# Upper bound on the image log-slope from the band limit

The edge of a printed feature lies where the image intensity $I(x)$ crosses a chosen level. The relative steepness there is the image log-slope $|d\ln I/dx|$. This page proves that the numerical aperture $\mathrm{NA}$ and the wavelength $\lambda$ limit it by

$$
\left|\frac{d\ln I}{dx}\right|\le\frac{4\pi\,\mathrm{NA}}{\lambda}\sqrt{\frac{I_{\max}}{I}-1}
\qquad\text{wherever } I>0 .
$$

The bound holds for every mask that satisfies the premises below. Whether an image attains it depends on the mask: equality at a single point with $0<I<I_{\max}$ forces the whole image to be the fringe pattern of two equal beams from opposite pupil edges.

## Premises and conventions

- The coordinate $x$ runs along a straight line in the image plane. Mask coordinates are scaled to the image side.
- $\lambda$ is the vacuum wavelength and $\mathrm{NA}=n\sin\theta_{\max}$ is the image-side numerical aperture, where $n$ is the refractive index there.
- The field is a scalar $E(x)$, and $I=|E|^2$.
- $I_{\max}>0$ is the least upper bound of $I$ over the whole line, not the height of the nearest local maximum.
- A plane wave at angle $\theta$ to the optical axis varies as $e^{iqx}$ with $q=2\pi n\sin\theta/\lambda$. The pupil therefore passes $|q|\le K$, where
$$K=\frac{2\pi\,\mathrm{NA}}{\lambda}.$$
- The field consists of discrete orders and a continuous spectrum,
$$
E(x)=\sum_j a_j e^{iq_jx}+\int_{-K}^{K}a(q)\,e^{iqx}\,dq,\qquad |q_j|\le K, \tag{1}
$$
with $\sum_j|a_j|+\int|a(q)|\,dq$ finite.

Aberrations and defocus enter as phase factors on the amplitudes. They leave the range of $q$ and the total magnitude unchanged, so they are covered by (1).

## Step 1: the band limit of the intensity

In $I=E E^*$, each pair of field components $q$ and $q'$ produces a term $e^{i(q-q')x}$. Since $|q|\le K$ and $|q'|\le K$, its wavenumber $k=q-q'$ satisfies

$$
|k|\le\sigma,\qquad \sigma=\frac{4\pi\,\mathrm{NA}}{\lambda},\qquad K=\frac{\sigma}{2}. \tag{2}
$$

In terms of spatial frequency $k/2\pi$, the limit is $2\,\mathrm{NA}/\lambda$. The total magnitude of the intensity spectrum is at most the square of that of the field spectrum, hence finite. So $I$ is again a sum of discrete harmonics plus an integral over a continuous spectrum, now with $|k|\le\sigma$. Call any function of this form *band-limited to* $\sigma$.

The same holds for a finite sum $I=\sum_s w_s|E_s|^2$ with weights $w_s\ge0$, which describes mutually incoherent source points. Each $E_s$ passes the same pupil, so each term obeys (2). The rest of the proof uses two properties of $I$: it is band-limited to $\sigma$, and $0\le I\le I_{\max}$.

## Step 2: a formula that combines slope and value

Let $f$ be band-limited to $\sigma$, and let $\alpha$ be a real number that is not a multiple of $\pi$. The claim is

$$
f'(x)\sin\alpha-\sigma f(x)\cos\alpha
=\sigma\sum_{n=-\infty}^{\infty}c_n\,f\!\left(x+\frac{n\pi-\alpha}{\sigma}\right),
\qquad
c_n=-(-1)^n\frac{\sin^2\alpha}{(\alpha-n\pi)^2}, \tag{3}
$$

together with

$$
\sum_{n=-\infty}^{\infty}|c_n|=1. \tag{4}
$$

**A Fourier series.** On $-1\le u\le1$ define

$$
H(u)=(iu\sin\alpha-\cos\alpha)\,e^{i\alpha u}.
$$

At the ends,

$$
H(1)=-(\cos\alpha-i\sin\alpha)e^{i\alpha}=-1,\qquad
H(-1)=-(\cos\alpha+i\sin\alpha)e^{-i\alpha}=-1 .
$$

The two values agree, so $H$ extends from this interval to a continuous periodic function on the whole line. Its Fourier coefficients with respect to $e^{i\pi nu}$ are, with $\beta=\alpha-n\pi$,

$$
c_n=\frac12\int_{-1}^{1}(iu\sin\alpha-\cos\alpha)\,e^{i\beta u}\,du .
$$

The two integrals needed are

$$
\frac12\int_{-1}^{1}e^{i\beta u}du=\frac{\sin\beta}{\beta},\qquad
\frac12\int_{-1}^{1}iu\,e^{i\beta u}du=\frac{d}{d\beta}\frac{\sin\beta}{\beta}
=\frac{\cos\beta}{\beta}-\frac{\sin\beta}{\beta^2}.
$$

Hence

$$
c_n=\sin\alpha\left(\frac{\cos\beta}{\beta}-\frac{\sin\beta}{\beta^2}\right)-\cos\alpha\,\frac{\sin\beta}{\beta}.
$$

Insert $\sin\beta=(-1)^n\sin\alpha$ and $\cos\beta=(-1)^n\cos\alpha$. The terms in $1/\beta$ cancel, and what remains is the $c_n$ stated in (3).

These coefficients fall off as $1/n^2$, so they are absolutely summable. A continuous periodic function with absolutely summable Fourier coefficients equals its Fourier series at every point. Thus $H(u)=\sum_n c_ne^{i\pi nu}$ on the closed interval. At $u=1$ this reads

$$
-1=\sum_n c_n(-1)^n=-\sum_n\frac{\sin^2\alpha}{(\alpha-n\pi)^2}=-\sum_n|c_n| ,
$$

which proves (4).

**From the series to the formula.** Multiply the series for $H(u)$ by $e^{-i\alpha u}$, set $u=k/\sigma$, and multiply by $\sigma e^{ikx}$:

$$
(ik\sin\alpha-\sigma\cos\alpha)\,e^{ikx}
=\sigma\sum_n c_n\,e^{ik[x+(n\pi-\alpha)/\sigma]},\qquad |k|\le\sigma .
$$

This is (3) for one harmonic. Now add the harmonics of $f$ with their amplitudes. The total magnitude of the spectrum is finite and $|k|\le\sigma$, so $f$ may be differentiated term by term and under the integral. Since $\sum_n|c_n|$ is finite too, the order of summation and integration may be exchanged. This proves (3) for every band-limited $f$.

## Step 3: slope and value share one budget

Let $g$ be real, band-limited to $\sigma$, and bounded by $|g|\le M$ on the whole line. Equations (3) and (4) give

$$
|g'(x)\sin\alpha-\sigma g(x)\cos\alpha|\le\sigma\sum_n|c_n|\,M=\sigma M . \tag{5}
$$

If $\alpha$ is a multiple of $\pi$, (5) reduces to $\sigma|g|\le\sigma M$, which is true by premise. So (5) holds for every real $\alpha$.

At a fixed $x$, let $\rho=\sqrt{g'^2+\sigma^2g^2}$. If $\rho>0$, choose $\alpha$ such that

$$
\sin\alpha=\frac{g'}{\rho},\qquad \cos\alpha=-\frac{\sigma g}{\rho}.
$$

The left side of (5) becomes $(g'^2+\sigma^2g^2)/\rho=\rho$. Therefore

$$
g'(x)^2+\sigma^2g(x)^2\le\sigma^2M^2 , \tag{6}
$$

and for $\rho=0$ this is immediate.

## Step 4: use that the intensity is not negative

The intensity lies between 0 and $I_{\max}$. Measure it from the middle of that range:

$$
g=I-\frac{I_{\max}}2,\qquad M=\frac{I_{\max}}2 .
$$

Then $|g|\le M$. The subtracted constant is a harmonic with $k=0$, so $g$ is band-limited to $\sigma$. Since $g'=I'$, (6) gives

$$
I'^2\le\sigma^2\left[\frac{I_{\max}^2}{4}-\left(I-\frac{I_{\max}}2\right)^2\right]
=\sigma^2\,I\,(I_{\max}-I). \tag{7}
$$

Where $I>0$, divide by $I^2$ and take the square root:

$$
\boxed{\;\left|\frac{d\ln I}{dx}\right|\le\sigma\sqrt{\frac{I_{\max}}{I}-1}
=\frac{4\pi\,\mathrm{NA}}{\lambda}\sqrt{\frac{I_{\max}}{I}-1}\;} \tag{8}
$$

## Step 5: two equal beams attain the bound

Let two beams of equal amplitude come from the opposite pupil edges $q=\pm K$:

$$
E=\frac{\sqrt{I_{\max}}}{2}\left(e^{iKx}+e^{-iKx}\right)=\sqrt{I_{\max}}\cos Kx,\qquad I=I_{\max}\cos^2Kx .
$$

Where $I>0$,

$$
\left|\frac{d\ln I}{dx}\right|=\sigma\,|\tan Kx|
=\sigma\sqrt{\frac1{\cos^2Kx}-1}
=\sigma\sqrt{\frac{I_{\max}}I-1}.
$$

This is equality in (8) at every such point. The fringe period is $\pi/K=\lambda/(2\,\mathrm{NA})$.

**A mask that produces these beams.** Illuminate a periodic mask coherently at normal incidence. Let its transmission $t(x)$ be even, have period $p=\lambda/\mathrm{NA}$, and change sign after half a period: $t(x+p/2)=-t(x)$. A shift by $p/2$ multiplies the order $t_m$ by $(-1)^m$, so $t_m(-1)^m=-t_m$ and all even orders vanish. The orders $m=\pm1$ lie at $q=\pm2\pi/p=\pm K$, on the pupil edges. The higher odd orders have $|q|>K$ and are blocked. Evenness gives $t_1=t_{-1}$. If $t_1\ne0$ and the pupil transmits both edge points equally, the image is the fringe above.

## Step 6: no other image attains it

Suppose equality holds in (8) at one point $x_0$ with $0<I(x_0)<I_{\max}$. Then equality holds in (6), so $\rho=\sigma M$ there. Let $\alpha_0$ be the angle chosen in Step 3 at $x_0$:

$$
\sin\alpha_0=\frac{g'(x_0)}{\sigma M},\qquad \cos\alpha_0=-\frac{g(x_0)}{M}.
$$

Because $|g(x_0)|<M$, the slope is not zero and $\sin\alpha_0\ne0$. Formula (3) now reads

$$
\sum_nc_n\,g(x_n)=M,\qquad x_n=x_0+\frac{n\pi-\alpha_0}{\sigma}.
$$

All $|c_n|$ are positive and add up to 1, while $|g(x_n)|\le M$. The sum can reach $M$ only if each $g(x_n)$ equals $M$ times the sign of $c_n$, that is, $g(x_n)=-(-1)^nM$.

Compare $g$ with the sinusoid

$$
h(x)=-M\cos[\sigma(x-x_0)+\alpha_0].
$$

It takes the same values at all $x_n$, and also $h(x_0)=g(x_0)$. The difference $d=g-h$ is band-limited to $\sigma$ and vanishes at $x_0$ and at every $x_n$.

Apply (3) to $d$ at any point $x$ other than the $x_n$, with $\alpha(x)=\alpha_0+\sigma(x-x_0)$. The sampling points are then $x+(n\pi-\alpha)/\sigma=x_n$, so the right side is zero:

$$
d'\sin\alpha-\sigma d\cos\alpha=0
\quad\Longrightarrow\quad
\frac{d}{dx}\left(\frac{d(x)}{\sin\alpha(x)}\right)=0 .
$$

Between neighbouring points $x_n$, therefore, $d=C\sin\alpha(x)$ with a constant $C$ for each interval. In the interval that contains $x_0$, $d(x_0)=0$ and $\sin\alpha_0\ne0$ give $C=0$. At an interval's end the slope of $C\sin\alpha$ has magnitude $\sigma|C|$. Since $d'$ is continuous, $C=0$ carries over to the next interval, and so on along the line. Hence $d=0$ everywhere and

$$
I(x)=\frac{I_{\max}}2\left\{1-\cos[\sigma(x-x_0)+\alpha_0]\right\}.
$$

This is the two-beam fringe of Step 5, up to a shift in $x$. Every other image satisfies (8) with strict inequality wherever $0<I<I_{\max}$.

## Step 7: the shortest distance between two intensity levels

Write $I=I_{\max}\sin^2\varphi$ with $0\le\varphi\le\pi/2$. Where $0<I<I_{\max}$, the derivative is $I'=2I_{\max}\varphi'\sin\varphi\cos\varphi$, and (7) reads $|I'|\le\sigma I_{\max}\sin\varphi\cos\varphi$. Hence

$$
|\varphi'|\le\frac\sigma2=K .
$$

Let the image take the values $I_1<I_2$ at two points. By continuity, the segment between them contains a part on which $I$ runs from one value to the other and stays strictly between them inside. Integrating over that part gives, for the distance $\Delta x$ of the two points,

$$
\Delta x\ge\frac{\lambda}{2\pi\,\mathrm{NA}}
\left(\arcsin\sqrt{\frac{I_2}{I_{\max}}}-\arcsin\sqrt{\frac{I_1}{I_{\max}}}\right). \tag{9}
$$

From darkness to full intensity, the distance is at least $\lambda/(4\,\mathrm{NA})$.

## Numerical illustration: an i-line edge

Take $\lambda=$ 365 nm, $\mathrm{NA}=$ 0.60, and an edge at $I/I_{\max}=$ 0.30.

1. The band limit (2) is $\sigma=$ 0.0207 nm$^{-1}$.
2. The square root in (8) is 1.53.
3. Their product is the largest possible log-slope at this edge: 0.0316 nm$^{-1}$, or 3.16 percent per nanometre.

By (9), the edge lies at least 96.0 nm from any point of full intensity and at least 56.1 nm from any point of zero intensity.

The plot below shows the bound (8) against the relative intensity for $\lambda=$ 365 nm and $\mathrm{NA}=$ 0.60, together with the log-slope on the flank of a main maximum for three equal beams in phase at $q=0$ and $q=\pm K$, where $E\propto1+2\cos Kx$. The bound falls as the edge level rises and reaches zero at full intensity. The three-beam image stays below it at every level shown short of full intensity, including the edge level 0.30.

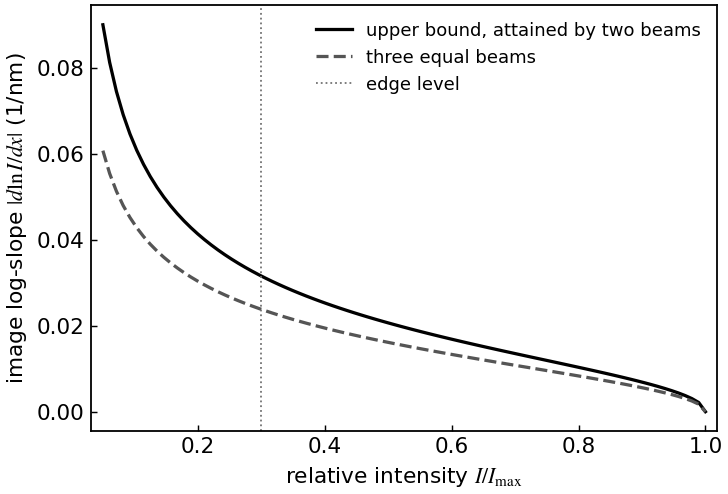

The bound also limits how firmly the edge can be held against a change of dose. Let the resist edge lie where the product of dose and $I$ has a fixed value. If the dose rises by 1 percent, the edge moves to a point where $I/I_{\max}$ is lower by the factor $1/(1+\delta)$, with $\delta=$ 0.01. By (9), it moves by at least 0.314 nm. Within the premises, no choice of mask makes this shift smaller at the given $\lambda$, $\mathrm{NA}$ and relative edge level.